# Locating a triplet instability from response frequencies

## Model and data

A bond is modelled by two electrons on two sites, with one orthonormal orbital per site (Hubbard dimer):

$$H=-t\sum_{s=\uparrow,\downarrow}\left(c^\dagger_{1s}c_{2s}+c^\dagger_{2s}c_{1s}\right)+U\sum_{j=1,2}n_{j\uparrow}n_{j\downarrow},\qquad t,U>0.$$

Premises:

- $U$ is independent of the bond length $R$. The hopping decays as $t\propto e^{-R/\ell}$.
- Linear response is taken about the spin-restricted determinant, with the adiabatic Hartree-exchange functional $U\sum_j\langle n_{j\uparrow}\rangle\langle n_{j\downarrow}\rangle$ and no correlation term. This functional is the Hartree–Fock interaction energy for collinear spins, so time-dependent density functional theory here coincides with time-dependent Hartree–Fock theory.
- $\hbar=1$: frequencies are quoted as energies.

The following singlet and triplet frequencies stand for the output of such a calculation. They are made for the exercise and rounded.

| $k$ | $R_k$ (Å) | $\omega_S$ (eV) | $\omega_T$ (eV) |
|---|---|---|---|
| 1 | 1.00 | 12.54 | 7.13 |
| 2 | 1.30 | 8.49 | 2.62 |

At $R_3$ = 1.70 Å the triplet frequency is imaginary, $\omega_T=\pm i\gamma$ with $\gamma$ = 2.51 eV. This value is held back as a check. Each frequency, $\gamma$ included, has an independent error of standard deviation $\sigma$ = 0.02 eV. The bond lengths carry no error.

**Problem.** Find $t$, $U$, $\ell$ and the bond length at which $\omega_T$ vanishes, with their errors. Predict $\gamma$ at $R_3$. Decide whether the Tamm–Dancoff approximation could have produced the table.

## Forward problem

The occupied orbital $g$ and the empty orbital $u$ are the normalised sum and difference of the site orbitals. The mean field shifts both levels by $U/2$, so their gap is $\Delta\varepsilon=2t$. In chemists' notation the Coulomb and exchange integrals are

$$J=(gg|uu)=\frac U2,\qquad K=(gu|gu)=\frac U2.$$

For a single orbital pair, Casida's equations for the excitation and de-excitation amplitudes $X$, $Y$ read

$$\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\Y\end{pmatrix},\qquad \omega^2=(A+B)(A-B).$$

The triplet has $A=\Delta\varepsilon-J$, $B=-K$. The singlet has $A=\Delta\varepsilon-J+2(gu|gu)$, $B=K$. Hence

$$\omega_T^2=(\Delta\varepsilon-J-K)(\Delta\varepsilon-J+K)=2t(2t-U),\qquad \omega_S^2=2t(2t+U).\tag{1}$$

The triplet frequency vanishes at $\Delta\varepsilon-J=K$, that is at $U=2t$. For $U>2t$ it is imaginary, and one triplet mode grows exponentially in time at the rate $\gamma=\sqrt{2t(U-2t)}$.

**Meaning of the zero.** Put the two spins into the orbitals $g\cos\eta\pm u\sin\eta$. The determinant has the energy

$$E(\eta)=-2t\cos2\eta+\frac U2\cos^22\eta,\qquad E''(0)=4(2t-U).$$

For $U>2t$ the restricted solution $\eta=0$ is a maximum along this path, and spin-polarised minima appear at $\cos2\eta=2t/U$. The zero of $\omega_T$ is therefore the Coulson–Fischer point, $R_{\rm CF}$.

**Approach to the zero.** With $z=(R_{\rm CF}-R)/\ell$ the hopping is $2t=Ue^z$, so

$$\omega_T^2=U^2\left(e^{2z}-e^z\right),\qquad \omega_T\simeq U\sqrt{\frac{R_{\rm CF}-R}{\ell}}\quad(z\to0^+).\tag{2}$$

## Inversion

The sum and difference of the squares in (1) are $8t^2$ and $4tU$. With $x=U/2t$, each geometry gives

$$t=\sqrt{\frac{\omega_S^2+\omega_T^2}{8}},\qquad x=\frac{\omega_S^2-\omega_T^2}{\omega_S^2+\omega_T^2},\qquad U=2tx.\tag{3}$$

Since $x\propto e^{R/\ell}$ and $x=1$ at the instability,

$$\ell=\frac{d}{\ln(t_1/t_2)},\qquad R_{\rm CF}=R_2-\ell\ln x_2,\qquad d=R_2-R_1.\tag{4}$$

Four frequencies determine three parameters. We take $t_1$, $t_2$ and $x_2$ to fix the model, so that $U=U_2$. The remaining value $U_1$ tests the premise of constant $U$.

## Propagation of errors

Work to first order in the errors, with $\sigma\ll\omega_T$ at both tabulated geometries. Introduce polar coordinates:

$$\omega_S=\rho\cos\theta,\qquad\omega_T=\rho\sin\theta\qquad\Rightarrow\qquad t=\frac{\rho}{\sqrt8},\qquad x=\cos2\theta.$$

The pair $(\delta\rho,\rho\,\delta\theta)$ is a rotation of $(\delta\omega_S,\delta\omega_T)$. Its components are therefore uncorrelated, each with standard deviation $\sigma$. Thus $t$ and $x$ are uncorrelated. Using $\delta x=-2\sin2\theta\,\delta\theta$ and $\delta U=2x\,\delta t+2t\,\delta x$,

$$\sigma_t=\frac{\sigma}{\sqrt8},\qquad \sigma_x=\frac{2\sigma}{\rho}\sqrt{1-x^2},\qquad \sigma_U=\sigma\sqrt{\frac{4-3x^2}{2}}.\tag{5}$$

Equations (3) and (5) give:

| $k$ | $t_k$ (eV) | $x_k$ | $U_k$ (eV) |
|---|---|---|---|
| 1 | 5.100 ± 0.007 | 0.5114 ± 0.0024 | 5.216 ± 0.025 |
| 2 | 3.141 ± 0.007 | 0.8261 ± 0.0025 | 5.190 ± 0.020 |

The difference $U_1-U_2$ = (0.026 ± 0.032) eV lies within one standard deviation of zero. The data are consistent with constant $U$.

Differentiating (4),

$$\delta\ell=-\frac{\ell^2}{d}\left(\frac{\delta t_1}{t_1}-\frac{\delta t_2}{t_2}\right),\qquad \delta R_{\rm CF}=-\ln x_2\,\delta\ell-\ell\,\frac{\delta x_2}{x_2}.$$

The length $\ell$ is built from $t_1$ and $t_2$, so it is uncorrelated with $x_2$. The variances add:

$$\sigma_\ell=\frac{\ell^2\sigma_t}{d}\sqrt{\frac1{t_1^2}+\frac1{t_2^2}},\qquad \sigma_{R_{\rm CF}}^2=(\sigma_\ell\ln x_2)^2+\left(\frac{\ell\,\sigma_{x_2}}{x_2}\right)^2.\tag{6}$$

The results are

- $\ell$ = (0.6191 ± 0.0034) Å,
- $R_{\rm CF}$ = (1.4183 ± 0.0020) Å.

The two contributions to the error of $R_{\rm CF}$, added in quadrature, are 0.0006 Å from $\ell$ and 0.0019 Å from $x_2$. The second is the larger.

**Bias of a straight-line extrapolation.** The limiting law in (2) makes $\omega_T^2$ linear in $R$. The line through the two tabulated values of $\omega_T^2$ reaches zero at 1.347 Å. But the second derivative of $\omega_T^2$ with respect to $z$ is $U^2(4e^{2z}-e^z)$, which is positive on the stable side. A convex function lies above the extension of its chord, so the line reaches zero too early. The shortfall is 0.071 Å, or 36 times $\sigma_{R_{\rm CF}}$.

## Prediction beyond the instability

Since $R_3>R_{\rm CF}$, the inferred model has an imaginary triplet frequency there. With $\lambda=(R_3-R_2)/d$,

$$t_3=t_2\left(\frac{t_2}{t_1}\right)^{\lambda},\qquad \gamma^2=2t_3U-4t_3^2,\qquad U=2t_2x_2.$$

Set $q=2t_3U$ and $p=q-8t_3^2$. Then $2\gamma\,\delta\gamma=p\,\delta t_3/t_3+q\,\delta U/U$. Both $t_3$ and $U$ contain $t_2$, so rewrite this in the uncorrelated variables:

$$2\gamma\,\delta\gamma=-p\lambda\,\frac{\delta t_1}{t_1}+\left[p(1+\lambda)+q\right]\frac{\delta t_2}{t_2}+q\,\frac{\delta x_2}{x_2}.$$

Adding the three terms in quadrature gives $\gamma$ = (2.500 ± 0.011) eV. The held-back value differs from this by 0.010 eV, less than the combined standard deviation of 0.023 eV.

## Tamm–Dancoff approximation

Setting $B=0$ gives the real frequencies $\omega=A$:

$$\omega_T^{\rm TDA}=\Delta\varepsilon-J=2t-\frac U2,\qquad \omega_S^{\rm TDA}=2t+\frac U2.$$

Their splitting equals $U$ at every $R$. The tabulated splittings are 5.41 eV and 5.87 eV. They differ by (0.46 ± 0.04) eV, more than ten standard deviations. The Tamm–Dancoff approximation with constant $U$ is rejected as the source of the data.

Equation (1) can be written $\omega_T^2=(\omega_T^{\rm TDA})^2-K^2$. With the inferred parameters:

- At $R_{\rm CF}$, $\omega_T^{\rm TDA}=K$ = 2.60 eV.
- At $R_3$, $\omega_T^{\rm TDA}$ = 0.70 eV. A positive Tamm–Dancoff frequency thus does not establish that the reference is stable.
- At $R_{\rm CF}+\ell\ln2$ = 1.85 Å, $\omega_T^{\rm TDA}$ changes sign, and $\gamma$ reaches its maximum $K$.
- As $R\to\infty$, $\omega_T^{\rm TDA}\to-K$.

## Comparison with the spectrum of $H$

The triplet has no double occupancy and has energy zero. The odd ionic singlet has energy $U$. The covalent singlet and the even ionic singlet, with diagonal energies $0$ and $U$, are coupled by $-2t$. Their lower eigenvalue is the ground state, and the triplet lies above it by

$$\Delta E_T=\sqrt{\frac{U^2}{4}+4t^2}-\frac U2.$$

At $R_3$ this gap is 1.60 eV. It is positive for every $t>0$ and tends to zero as $R\to\infty$. The imaginary frequency beyond $R_{\rm CF}$ and the Tamm–Dancoff limit $-K$ therefore both arise from the approximate response about the restricted determinant: the Hamiltonian has a singlet ground state at every finite bond length.

The comparison of the exact gap with the two response frequencies is plotted against $R$ for the inferred $U$ = 5.19 eV and $\ell$ = 0.619 Å, with an imaginary $\omega_T$ drawn as $-\gamma$. The frequency $\omega_T$ falls to zero as a square root at $R_{\rm CF}$ = 1.42 Å, and its imaginary branch meets the held-back value at $R_3$ within the error. The Tamm–Dancoff frequency stays positive up to 1.85 Å, while $\Delta E_T$ approaches zero without changing sign.

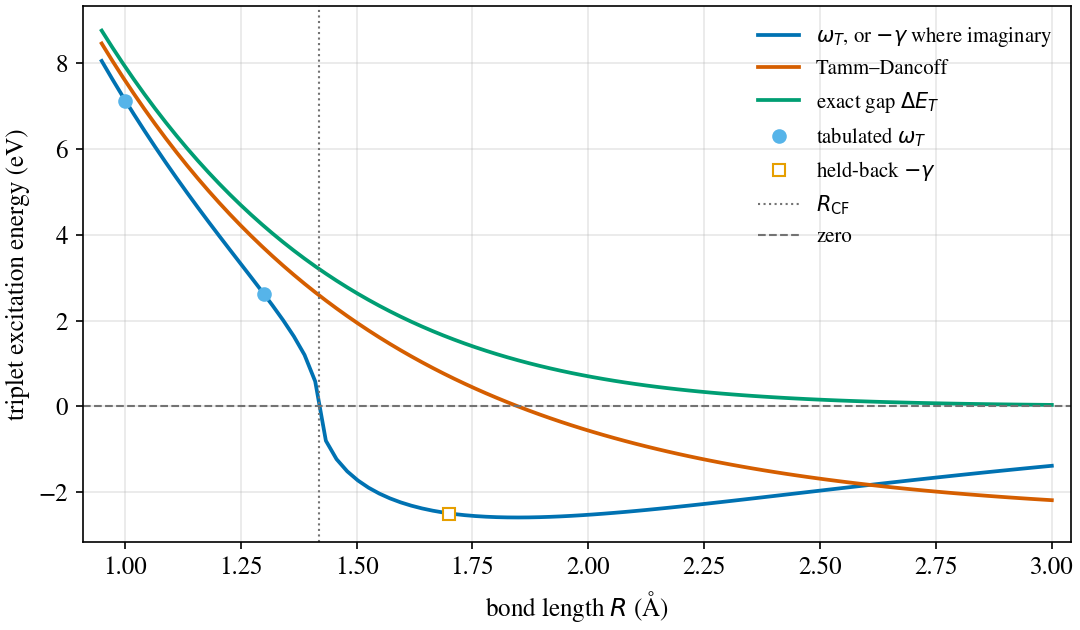

